# Bulk-diffusion and surface-removal limits of chlorine gettering

## 1. Premises and conventions

Dissolved metal leaves a silicon wafer through two steps in series: it diffuses to a face, and there it is converted to a chloride and carried off by the gas. This appendix derives the decay rate that results at late times, its two limits, and bounds that hold between them.

The wafer has thickness $L$ and occupies $-L/2<x<L/2$, with $x=0$ at the midplane. The derivation rests on the following premises.

1. The concentration $C(x,t)$ of dissolved metal, in atoms per volume, varies along the thickness and is uniform parallel to the faces.
2. All the metal is mobile, with a constant diffusion coefficient $D>0$. There is no trapping, no precipitation and no drift in an electric field.
3. The thickness $L$ is constant; the silicon consumed by oxidation is left out of the model.
4. Each face removes metal at a rate per area $sC$, where $C$ is the concentration in the silicon at that face. The removal velocity $s>0$ is constant and the same at both faces.
5. The gas returns no metal to the wafer. Any oxide between silicon and gas stores no metal, and its resistance to transport is contained in $s$.

The chlorine source and its partial pressure therefore enter the model through $s$ alone. The flux $J$ is counted positive toward larger $x$, and Fick's first law reads $J=-D\,\partial C/\partial x$.

## 2. The boundary-value problem

Conservation of metal in a thin slice requires $\partial C/\partial t=-\partial J/\partial x$. With Fick's law and constant $D$ this becomes

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad -\frac L2<x<\frac L2 .$$

At the right face the outward direction is $+x$, so the outward flux is $J$. At the left face it is $-x$, so the outward flux is $-J$. Setting each outward flux equal to $sC$ gives

$$-D\,\frac{\partial C}{\partial x}=sC\ \text{ at } x=\frac L2,\qquad
D\,\frac{\partial C}{\partial x}=sC\ \text{ at } x=-\frac L2 .$$

The initial profile $C_0(x)$ is square-integrable, nowhere negative, and has a positive integral over the thickness.

A separated solution has the form $C=u(x)\,e^{-\lambda t}$. Inserting it and dividing by the exponential leaves

$$-D\,u''=\lambda u,\qquad D\,u'(L/2)=-s\,u(L/2),\qquad D\,u'(-L/2)=s\,u(-L/2).$$

This is a regular Sturm–Liouville problem with separated boundary conditions. Its eigenvalues are real and simple, and its eigenfunctions are orthogonal and complete in the square-integrable functions on the wafer.

The eigenvalues are also positive. To see this, multiply the equation by $u$ and integrate by parts:

$$\lambda\int_{-L/2}^{L/2}u^2\,dx
=-D\,\bigl[u\,u'\bigr]_{-L/2}^{L/2}+D\int_{-L/2}^{L/2}u'^2\,dx .$$

The boundary conditions turn the first term on the right into a sum of squares, so that

$$\lambda\int_{-L/2}^{L/2}u^2\,dx
=s\,\bigl[u(L/2)^2+u(-L/2)^2\bigr]+D\int_{-L/2}^{L/2}u'^2\,dx .$$

The right side vanishes if and only if $u$ is constant and zero at the faces, hence zero throughout. An eigenfunction is not identically zero, so $\lambda>0$.

## 3. The eigenvalue conditions

Since $\lambda>0$, a positive number $y$ can be defined by

$$\lambda=\frac{4D\,y^2}{L^2}.$$

The equation for $u$ becomes $u''=-(2y/L)^2u$, whose solutions are combinations of $\cos(2yx/L)$ and $\sin(2yx/L)$. Replacing $x$ by $-x$ leaves the problem unchanged. Because each eigenvalue is simple, the reflected eigenfunction is a multiple of the original one, and each eigenfunction is either even or odd.

**Even modes.** For $u=\cos(2yx/L)$ the condition at $x=L/2$ is

$$\frac{2Dy}{L}\sin y=s\cos y .$$

If $\cos y$ were zero, $\sin y$ would have to vanish too, which is impossible. Division by $\cos y$ is therefore allowed and gives

$$y\tan y=B,\qquad B=\frac{sL}{2D}.$$

The dimensionless number $B$ compares the removal velocity with the diffusion velocity $2D/L$ across half the wafer. By symmetry the condition at the left face is the same.

**Odd modes.** For $u=\sin(2yx/L)$ the condition at $x=L/2$ is $(2Dy/L)\cos y=-s\sin y$. Here $\sin y$ cannot vanish, and division gives

$$y\cot y=-B .$$

## 4. The slowest mode

On $0<y<\pi/2$ the function $y\tan y$ has the derivative $\tan y+y/\cos^2y>0$. It rises from 0 without bound, so it takes the value $B$ once. Call this root $y_1$.

On $\pi/2<y\le\pi$ the tangent is negative or zero, and the even condition has no root because $B>0$.

The odd condition has no root on $0<y\le\pi/2$, where $y\cot y\ge0$. On $\pi/2<y<\pi$ the derivative of $y\cot y$ is

$$\frac{\sin y\cos y-y}{\sin^2y}<0 ,$$

and the function falls from 0 without lower bound. It takes the value $-B$ once, at a root $z_1$. Every remaining root of either condition exceeds $\pi$. The order is thus

$$0<y_1<\frac{\pi}{2}<z_1<\pi .$$

The smallest eigenvalue belongs to the first even mode:

$$\boxed{\;\lambda_1=\frac{4D\,y_1^2}{L^2},\qquad y_1\tan y_1=\frac{sL}{2D},\qquad 0<y_1<\frac{\pi}{2}\;}$$

It remains to show that this mode is present for every admitted initial profile. Its coefficient in the expansion of $C_0$ is

$$c_1=\frac{\int C_0\,u_1\,dx}{\int u_1^2\,dx},\qquad u_1=\cos\frac{2y_1x}{L},$$

with integrals over the thickness. Inside the wafer the argument of the cosine has magnitude below $y_1<\pi/2$, so $u_1>0$. Since $C_0$ is nowhere negative and has a positive integral, $c_1>0$.

Let $\lambda_{\rm next}=4Dz_1^2/L^2$ be the second eigenvalue. By Parseval's theorem, the part of the solution outside the first mode has the norm

$$\bigl\|C-c_1u_1e^{-\lambda_1t}\bigr\|\le\|C_0\|\,e^{-\lambda_{\rm next}t},\qquad \|g\|^2=\int_{-L/2}^{L/2}g^2\,dx .$$

The amount of metal per area is $N(t)=\int C\,dx$. The Cauchy–Schwarz inequality converts the bound on the norm into one on the amount:

$$\left|N(t)-c_1e^{-\lambda_1t}\int_{-L/2}^{L/2}u_1\,dx\right|\le\sqrt L\,\|C_0\|\,e^{-\lambda_{\rm next}t}.$$

After multiplication by $e^{\lambda_1t}$ the right side tends to zero, while the first-mode term stays constant and positive. Hence $N(t)$ decays at late times with the rate $\lambda_1$.

## 5. A balance that explains the rate

The same rate follows from counting the metal that leaves. In the first mode, the face concentration divided by the mean concentration is

$$\frac{u_1(L/2)}{L^{-1}\int u_1\,dx}=\frac{\cos y_1}{\sin y_1/y_1}=y_1\cot y_1 .$$

The two faces together remove $2s$ times the face concentration per area and time. The amount per area is $L$ times the mean concentration. Their quotient is

$$\lambda_1=\frac{2s}{L}\,y_1\cot y_1 .$$

The eigenvalue condition gives $\cot y_1=y_1/B=2Dy_1/(sL)$, and substitution returns $\lambda_1=4Dy_1^2/L^2$. The factor $y_1\cot y_1$ is below 1 because $\tan y>y$ on $0<y<\pi/2$. Because diffusion resupplies the faces at a finite rate, their concentration stays below the mean, and $\lambda_1$ is below $2s/L$.

## 6. The two limits

**Slow removal.** Let $s\to0$ at fixed $D$ and $L$. Then $B\to0$ and $y_1\to0$. The Taylor series of the tangent gives

$$B=y_1\tan y_1=y_1^2+\frac{y_1^4}{3}+O(y_1^6).$$

Solving for $y_1^2$ by substituting $y_1^2=B+O(B^2)$ into the second term yields

$$y_1^2=B-\frac{B^2}{3}+O(B^3).$$

Multiplication by $4D/L^2$, with $B=sL/(2D)$, gives

$$\lambda_1=\frac{2s}{L}\left[1-\frac{sL}{6D}+O(B^2)\right]\longrightarrow\frac{2s}{L}.$$

The ratio of face to midplane concentration is $\cos y_1$, which tends to 1. The profile becomes flat, and $D$ drops out of the leading term.

**Perfect removal.** Let $s\to\infty$ at fixed $D$ and $L$. Then $B\to\infty$ and $y_1\to\pi/2$. Put $y_1=\pi/2-\varepsilon$ with $\varepsilon>0$. Since $\tan(\pi/2-\varepsilon)=1/\tan\varepsilon$, the eigenvalue condition becomes

$$\frac{\pi}{2}-\varepsilon=B\tan\varepsilon .$$

To leading order $\varepsilon=\pi/(2B)$, with a correction of order $B^{-2}$. Squaring $y_1$ gives

$$y_1^2=\frac{\pi^2}{4}-\pi\varepsilon+\varepsilon^2=\frac{\pi^2}{4}\left[1-\frac2B+O(B^{-2})\right],$$

and therefore

$$\lambda_1=\frac{\pi^2D}{L^2}\left[1-\frac{4D}{sL}+O(B^{-2})\right]\longrightarrow\frac{\pi^2D}{L^2}.$$

Here $\cos y_1\to0$: the faces are empty compared with the midplane, and $s$ drops out of the leading term.

The limits differ in their dependence on thickness. Doubling $L$ halves the rate in the first limit and divides it by four in the second.

## 7. Bounds between the limits

The characteristic time $1/\lambda_1$ can be enclosed for every positive $s$, $D$ and $L$. From $1/B=\cot y_1/y_1$ it follows that

$$\frac1{y_1^2}-\frac1B=h(y_1),\qquad h(y)=\frac{1-y\cot y}{y^2}.$$

The partial-fraction expansion of the cotangent, valid for $0<y<\pi$, is

$$y\cot y=1-2\sum_{n=1}^{\infty}\frac{y^2}{n^2\pi^2-y^2},$$

so that

$$h(y)=\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2-y^2}.$$

Each term grows with $y$ on $0<y<\pi/2$, and so does $h$. At the lower end the sum $\sum n^{-2}=\pi^2/6$ gives $h\to1/3$. At the upper end $\cot(\pi/2)=0$ gives $h=4/\pi^2$. Hence

$$\frac13<\frac1{y_1^2}-\frac1B<\frac4{\pi^2}.$$

Multiplying by $L^2/(4D)$ and using $L^2/(4DB)=L/(2s)$ produces

$$\frac{L}{2s}+\frac{L^2}{12D}<\frac1{\lambda_1}<\frac{L}{2s}+\frac{L^2}{\pi^2D}.$$

The upper bound is the sum of the characteristic times of the two limits. It suggests the closed estimate

$$\lambda_{\rm h}=\left(\frac{L}{2s}+\frac{L^2}{\pi^2D}\right)^{-1}<\lambda_1 .$$

To bound its error, put $r=D/(2sL)$, so that $L/(2s)=rL^2/D$. The lower bound on $1/\lambda_1$ gives

$$\frac{\lambda_{\rm h}}{\lambda_1}>\frac{r+1/12}{r+1/\pi^2}>\frac{\pi^2}{12}.$$

The last step holds because the fraction increases with $r$ and equals $\pi^2/12$ at $r=0$. The estimate is thus low by less than 17.8 % under the stated premises.

Each limiting rate by itself is an upper bound on $\lambda_1$. The first bound follows from $1/\lambda_1>L/(2s)$, the second from $y_1<\pi/2$. The two limiting rates are equal when

$$s=\frac{\pi^2D}{2L}.$$

At that removal velocity the enclosure places $\lambda_1$ between one half and 0.549 of their common value. The full root is then well below both limiting rates.

## 8. Removal from a uniform initial concentration

A processing time requires the amplitude of the slowest mode as well as its rate. Let $C_0$ be uniform. Its odd coefficients vanish by symmetry. For an even mode with root $y_n$ the two integrals are

$$\int_{-L/2}^{L/2}\cos\frac{2y_nx}{L}\,dx=\frac{L\sin y_n}{y_n},$$

$$\int_{-L/2}^{L/2}\cos^2\frac{2y_nx}{L}\,dx=\frac L2\left(1+\frac{\sin y_n\cos y_n}{y_n}\right).$$

The mode's share of the initial amount is the square of the first integral divided by $L$ times the second:

$$w_n=\frac{2\sin^2y_n}{y_n\,(y_n+\sin y_n\cos y_n)} .$$

From $\tan y_n=B/y_n$ follow $\sin^2y_n=B^2/(y_n^2+B^2)$ and $\sin y_n\cos y_n=By_n/(y_n^2+B^2)$. Substitution gives

$$w_n=\frac{2B^2}{y_n^2\,(y_n^2+B^2+B)} .$$

The remaining fraction of the metal is therefore

$$\frac{N(t)}{N(0)}=\sum_{n=1}^{\infty}w_n\,e^{-\lambda_nt},\qquad \lambda_n=\frac{4Dy_n^2}{L^2}.$$

In this sum $n$ counts the even modes, so $y_2$ is the root between $\pi$ and $3\pi/2$. All shares are positive, and Parseval's theorem for the uniform profile makes their sum equal to 1. The modes beyond the first consequently contribute a positive amount no larger than $(1-w_1)e^{-\lambda_2t}$.

For a target fraction $f<w_1$, the first mode reaches $f$ at

$$t_f=\frac{1}{\lambda_1}\ln\frac{w_1}{f},$$

and the full remaining fraction at that time lies between $f$ and $f+(1-w_1)e^{-\lambda_2t_f}$.

## 9. Illustration: nickel in a silicon wafer

Consider dissolved nickel in a wafer of thickness 500 µm at 900 °C, with trichloroethane added to the oxidising gas as the chlorine source. The model takes an assumed diffusion coefficient $D$ = 2 × 10⁻⁵ cm²/s and an assumed removal velocity $s$ = 10 µm/s at this temperature. The results below are those of the model with these two parameters.

The dimensionless removal number is

$$B=\frac{sL}{2D},$$

with the value 1.25. The root of $y\tan y=B$ between 0 and $\pi/2$ is $y_1$ = 0.9308. The full rate and the two limiting rates are as follows.

| Description | Rate (1/s) | Characteristic time (s) |
|---|---:|---:|
| Surface removal alone, $2s/L$ | 0.0400 | 25 |
| Bulk diffusion alone, $\pi^2D/L^2$ | 0.0790 | 12.7 |
| Both steps, $4Dy_1^2/L^2$ | 0.0277 | 36.1 |

The full rate is below both limiting rates, as Section 7 requires. The enclosure derived there places the characteristic time between 35.4 s and 37.7 s, and the root lies inside it. The face concentration in the slowest mode is 0.693 of the mean concentration. By the balance of Section 5, this is also the ratio of the full rate to $2s/L$.

The removal velocity at which the limiting rates would be equal is 19.7 µm/s. The assumed $s$ is smaller, so surface removal has the longer of the two limiting times.

The removal velocity $s$ is varied in the figure, which shows the full rate $\lambda_1$ and the two limiting rates at fixed $L$ = 500 µm and $D$ = 2 × 10⁻⁵ cm²/s. The full rate follows $2s/L$ at small $s$ and levels off toward $\pi^2D/L^2$ at large $s$. It stays below both limiting rates throughout, and its relative distance from the lower of the two is greatest where they cross.

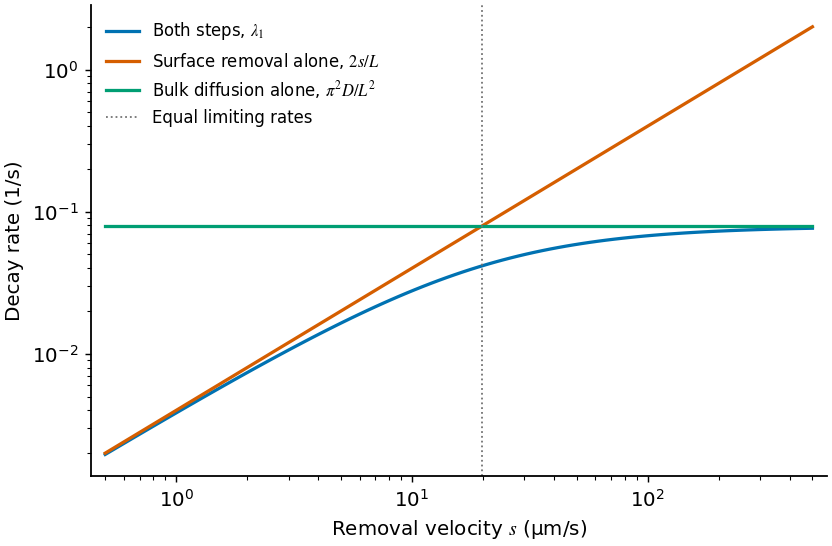

Now let the nickel be uniformly distributed at the start, and let the target be a remaining fraction $f$ = 0.001. The first mode holds the share $w_1$ = 0.981 of the initial amount. The required time is

$$t_f=\frac{L^2}{4Dy_1^2}\ln\frac{w_1}{f},$$

which equals 248 s. At this time the higher modes add at most 2.13 × 10⁻⁴⁴ to the remaining fraction, less than one millionth of the target. With surface removal alone, a flat profile would reach the same target after $(L/2s)\ln(1/f)$ = 173 s. In this model, the finite rate of diffusion across the wafer therefore lengthens the required time by 75.8 s.